# Widening a stained assist slot after mask repair

A mask carries a contact hole and, beside it, a narrow assist slot. A repair has left a stain on the slot, which now passes a fraction $T$ of the incident intensity. The problems below find the width that restores the slot's contribution to the image. Wherever a line begins with **Predict**, stop and commit to an answer before reading on.

**Conventions and premises**

- Lengths $x,y$, the slot width $w$ and the spatial frequencies are in wafer scale. A width on the mask is $M$ times larger, where $M$ is the reduction ratio.
- The mask is thin: the field behind it is the incident field times a local transmission. Fields are scalar.
- The absorber is opaque (amplitude 0), and a clean opening has amplitude 1.
- The stain is uniform, and it adds no phase.
- The slot runs along $y$. Its length stays fixed, and its width lies along $x$.

## Problem 1. From intensity to amplitude

The stain has $T=$ 0.92. Find its amplitude transmission $s$ and the fractional losses of intensity and of amplitude.

**Predict:** is the amplitude loss larger than, equal to or smaller than the intensity loss?

**Solution.** Intensity is the squared modulus of the field, so $T=s^2$. With no added phase, $s$ is real and positive:

$$s=\sqrt T .$$

Here $s=$ 0.9592. The intensity loss is $1-T$, or 8 %. The amplitude loss is $1-s$, or 4.08 %. It is the smaller of the two, because

$$1-T=(1-s)(1+s)$$

and $1+s>1$.

## Problem 2. What a narrow slot diffracts

A slot centred at $x=0$ has width $w$ and amplitude transmission $s$. Find its spectrum

$$A(\nu)=\int t(x)\,e^{-2\pi i\nu x}\,dx ,$$

and bound its departure from the value at $\nu=0$.

**Predict:** at low frequency, which combination of $s$ and $w$ will appear?

**Solution.** The transmission is even in $x$, so the sine part of the exponential integrates to zero:

$$A(\nu)=s\int_{-w/2}^{w/2}\cos(2\pi\nu x)\,dx=s\,\frac{\sin(\pi\nu w)}{\pi\nu}.$$

With $u=\pi\nu w$ this becomes

$$A(\nu)=s\,w\,\frac{\sin u}{u},\qquad \frac{\sin u}{u}=1-\frac{u^2}{6}+\dots$$

For every real $u$,

$$0\le 1-\frac{\sin u}{u}\le\frac{u^2}{6}.$$

At frequencies with $u^2/6\ll1$ the spectrum is therefore flat, and its height is the product $s\,w$. Width and amplitude transmission have merged into one number.

## Problem 3. What reaches the wafer

The projection lens has numerical aperture $\mathrm{NA}$ at vacuum wavelength $\lambda$. Its pupil function $P(f,g)$ vanishes outside the circle of radius $\mathrm{NA}/\lambda$. The source consists of mutually incoherent points, and each one sends a plane wave of frequency $(f_s,g_s)$ onto the mask. These frequencies lie within a circle of radius $\sigma\,\mathrm{NA}/\lambda$. Show that the slot's field at the wafer is proportional to $s\,w$, and state the condition on $w$.

**Predict:** does tilted illumination make the condition on $w$ stricter or looser than illumination along the axis?

**Solution.** A tilted plane wave shifts the mask spectrum by $(f_s,g_s)$. The slot is a product of a function of $x$ and a function of $y$, so its spectrum is $A(\nu)$ times a factor $B$ set by the slot length. One source point gives the wafer field

$$E_s(x,y)=\iint P(f,g)\,A(f-f_s)\,B(g-g_s)\,e^{2\pi i(fx+gy)}\,df\,dg .$$

The argument of $A$ obeys

$$|f-f_s|\le F,\qquad F=(1+\sigma)\frac{\mathrm{NA}}{\lambda}.$$

If $(\pi Fw)^2/6\ll1$, Problem 2 lets us replace $A$ by $s\,w$ throughout the integral:

$$E_s(x,y)\simeq s\,w\,G(x,y),$$

$$G(x,y)=\iint P(f,g)\,B(g-g_s)\,e^{2\pi i(fx+gy)}\,df\,dg .$$

The function $G$ contains neither $s$ nor $w$. This is the precise sense of "well below the resolution limit" here. Tilt raises $F$ from $\mathrm{NA}/\lambda$ to $(1+\sigma)\mathrm{NA}/\lambda$, so the condition on $w$ becomes stricter.

## Problem 4. The slot next to its contact hole

For one source point, let $E_c$ be the wafer field of the contact hole. Write $\langle\cdot\rangle$ for the weighted sum over source points. Find how the total intensity depends on $s$ and $w$, and how the stain changes each term at fixed width.

**Predict:** the intensity will contain a term from the slot alone and a term from interference with the contact. Does the stain multiply both by the same factor?

**Solution.** Fields from the same source point add, and intensities from different source points add:

$$I=\langle|E_c+s\,w\,G|^2\rangle .$$

Expanding the square gives

$$I=\langle|E_c|^2\rangle+2\,s\,w\,\mathrm{Re}\langle E_c^*G\rangle+s^2w^2\langle|G|^2\rangle .$$

At fixed $w$, the stain multiplies the interference term by $s=\sqrt T$ and the slot's own term by $s^2=T$. The factors differ. Yet both terms depend on the same product $s\,w$, so restoring that product restores both of them, at every point of the image and for every choice of source weights.

## Problem 5. Choosing the new width

The clean slot had width $w$. Find the repaired width in two cases:

1. the stain covers the whole widened opening;
2. the stain covers the original width, and the newly opened strips are clean.

**Predict:** in case 1, is the widening factor $1/T$ or $1/\sqrt T$?

**Solution, case 1.** The clean slot contributed the product $1\cdot w$. The widened slot contributes $s\,w'$. Setting them equal gives

$$s\,w'=w\quad\Longrightarrow\quad \boxed{w'=\frac{w}{\sqrt T}} .$$

Test the tempting alternative $w/T$. It would produce the field factor $s/T=1/\sqrt T$, which is too large by 4.26 % for the present stain. The mistake lies in balancing width against intensity transmission, although the width multiplies the field.

**Solution, case 2.** For a narrow opening whose transmission varies across it, the low-frequency spectrum is the integral of $t(x)$. The stained part contributes $s\,w$, and the clean strips contribute their total width $w''-w$:

$$s\,w+(w''-w)=w\quad\Longrightarrow\quad w''=w\,(2-\sqrt T).$$

The two answers differ by

$$w'-w''=w\,\frac{(1-s)^2}{s},$$

which is of second order in the amplitude loss. Case 1 needs the wider opening, because its new strips are stained as well.

The ratio of new to clean slot width is plotted against the stain's intensity transmission $T$ for the two cases and for the tempting alternative $1/T$. The curves for the two cases leave $T=1$ together and separate only slowly as the stain darkens. The alternative $1/T$ rises more steeply from the start and lies above both.

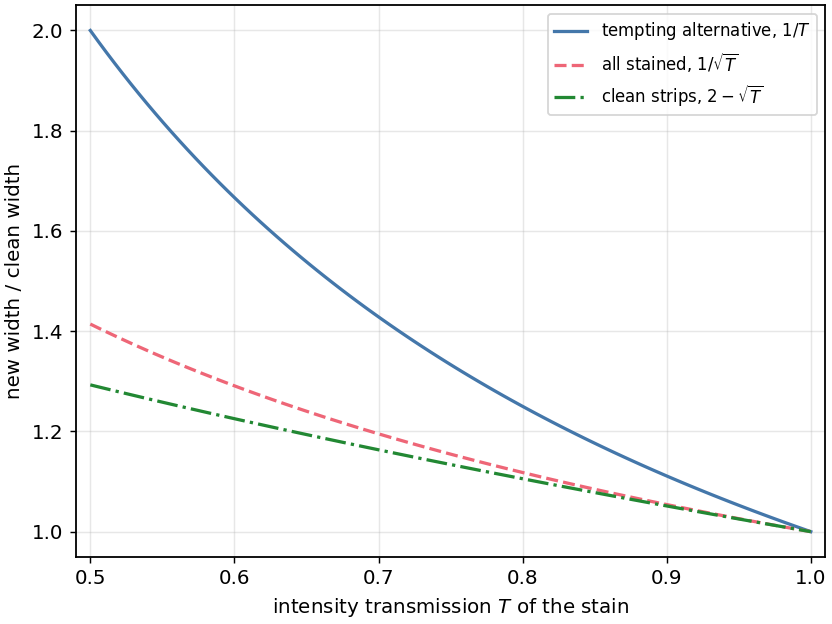

## Problem 6. Which edge to move, and what error remains

Take case 1, with total widening $\Delta=w'-w$. Compare moving one edge by $\Delta$ with moving both edges by $\Delta/2$. Then find the error that remains in the spectrum for the symmetric choice.

**Predict:** the product $s\,w'$ is the same for both choices. What else about the slot can change?

**Solution.** Moving the right edge alone shifts the slot's centre by $\Delta/2$. The shift theorem then multiplies the spectrum by

$$e^{-2\pi i\nu\Delta/2}=e^{-\pi i\nu\Delta}.$$

This is a phase error of first order in $\nu$. Moving both edges equally keeps the centre in place and removes that factor.

For the symmetric choice, divide the repaired spectrum by the clean one:

$$R(\nu)=\frac{s\,\sin(\pi\nu w')}{\sin(\pi\nu w)}=\frac{s\,\sin(u/s)}{\sin u},\qquad u=\pi\nu w .$$

The expansion of $\sin u/u$ from Problem 2 gives

$$R=1-\frac{u^2}{6}\left(\frac1T-1\right)+\dots$$

**Predict:** where in the passband is the error largest?

For $0<u<u/s<\pi$ the logarithmic derivative is

$$\frac{d\ln R}{du}=\frac1u\left[\frac us\cot\frac us-u\cot u\right].$$

The function $z\cot z$ falls on $(0,\pi)$, because its derivative is $(\tfrac12\sin2z-z)/\sin^2z<0$. Since $u/s>u$, the bracket is negative. Thus $R$ falls steadily from 1, and the largest error sits at the highest accepted frequency, $|\nu|=F$.

## Problem 7. A check that keeps the finite width

Use a slot so long that its ends play no part, an aberration-free pupil ($P=1$ inside the aperture) and coherent illumination along the axis. Without assuming a flat spectrum, find the widening factor $q$ that restores the field at the slot's centre.

**Predict:** will $q$ lie slightly above or slightly below $1/\sqrt T$?

**Solution.** At $x=0$ the field is the integral of the spectrum over the pupil:

$$E(0)=s\int_{-\mathrm{NA}/\lambda}^{\mathrm{NA}/\lambda}\frac{\sin(\pi fw)}{\pi f}\,df=\frac{2s}{\pi}\,\mathrm{Si}(\kappa),\qquad \kappa=\frac{\pi\,\mathrm{NA}\,w}{\lambda},$$

where $\mathrm{Si}(z)=\int_0^z(\sin v/v)\,dv$. Widening by $q$ replaces $\kappa$ by $q\kappa$, so the requirement is

$$\sqrt T\,\mathrm{Si}(q\kappa)=\mathrm{Si}(\kappa).$$

Insert $\mathrm{Si}(z)=z-z^3/18+\dots$ and write $q=(1+\delta)/\sqrt T$. To order $\kappa^2$,

$$1+\delta-\frac{\kappa^2}{18\,T}=1-\frac{\kappa^2}{18},$$

and therefore

$$q\simeq\frac1{\sqrt T}\left[1+\frac{\kappa^2}{18}\left(\frac1T-1\right)\right].$$

The bracket exceeds 1, so $q$ lies slightly above $1/\sqrt T$. The cause is the result of Problem 6: the spectrum of the wider slot falls faster towards the pupil edge. As $\kappa\to0$ the correction vanishes, and the rule of Problem 5 returns.

## Problem 8. The assist slot on the contact-hole mask

A contact-hole mask is used at $\lambda=$ 193 nm. A repair stain with $T=$ 0.92 covers a narrow assist slot, including the strips opened by the widening. The model system has these assumed parameters: slot width on the mask 60 nm, reduction ratio $M=$ 4, $\mathrm{NA}=$ 1.35 and $\sigma=$ 0.8. Find the repaired mask width and the movement of each edge. Then check the narrow-slot premise.

**Predict:** for a small loss $1-T$, what fraction of the width must be added? Use $1/\sqrt T\simeq1+(1-T)/2$.

**Solution.**

*Step 1: the widening.* The estimate gives an added fraction of 4 %. The full formula gives

$$\frac1{\sqrt T}-1,$$

which is 4.26 %. The ratio $w'/w$ is the same in mask scale and wafer scale, so the repaired mask width is 62.55 nm. Each edge moves outwards by 1.28 nm on the mask.

*Step 2: the narrow-slot premise.* The wafer-scale width is 15 nm. At the highest accepted frequency, $\pi Fw=$ 0.593, so the bound $(\pi Fw)^2/6$ equals 0.0587. This limits the departure of the clean slot's spectrum from flatness.

*Step 3: the remaining error.* The following table compares the slot's spectrum before and after symmetric widening. Each entry is the reduction relative to the clean slot.

| Frequency | Stained, not widened | Stained, widened |
|---|---|---|
| $\nu=0$ | 4.08 % | 0 % |
| $\lvert\nu\rvert=F$ | 4.08 % | 0.522 % |

By Problem 6, the last entry is the largest reduction anywhere in the passband. The leading term of the expansion alone gives 0.510 %. Moving a single edge by the full amount would add a phase error of 0.0253 rad at $|\nu|=F$, which is larger than the fractional amplitude error of the symmetric repair.

*Step 4: the finite-width check.* For the long slot of Problem 7, $\kappa=$ 0.330. Solving the condition with the sine integral gives a mask width of 62.59 nm. This exceeds the simple rule by 0.033 nm.

*Step 5: clean strips instead.* If the newly opened strips carried no stain, case 2 of Problem 5 would apply. The mask width would then be 62.45 nm.

**Result.** With the stain covering the whole widened opening, the model slot is widened symmetrically from 60 nm to 62.55 nm on the mask. In the narrow-slot limit this restores $s\,w$, and with it both the slot's own intensity and its interference with the contact hole.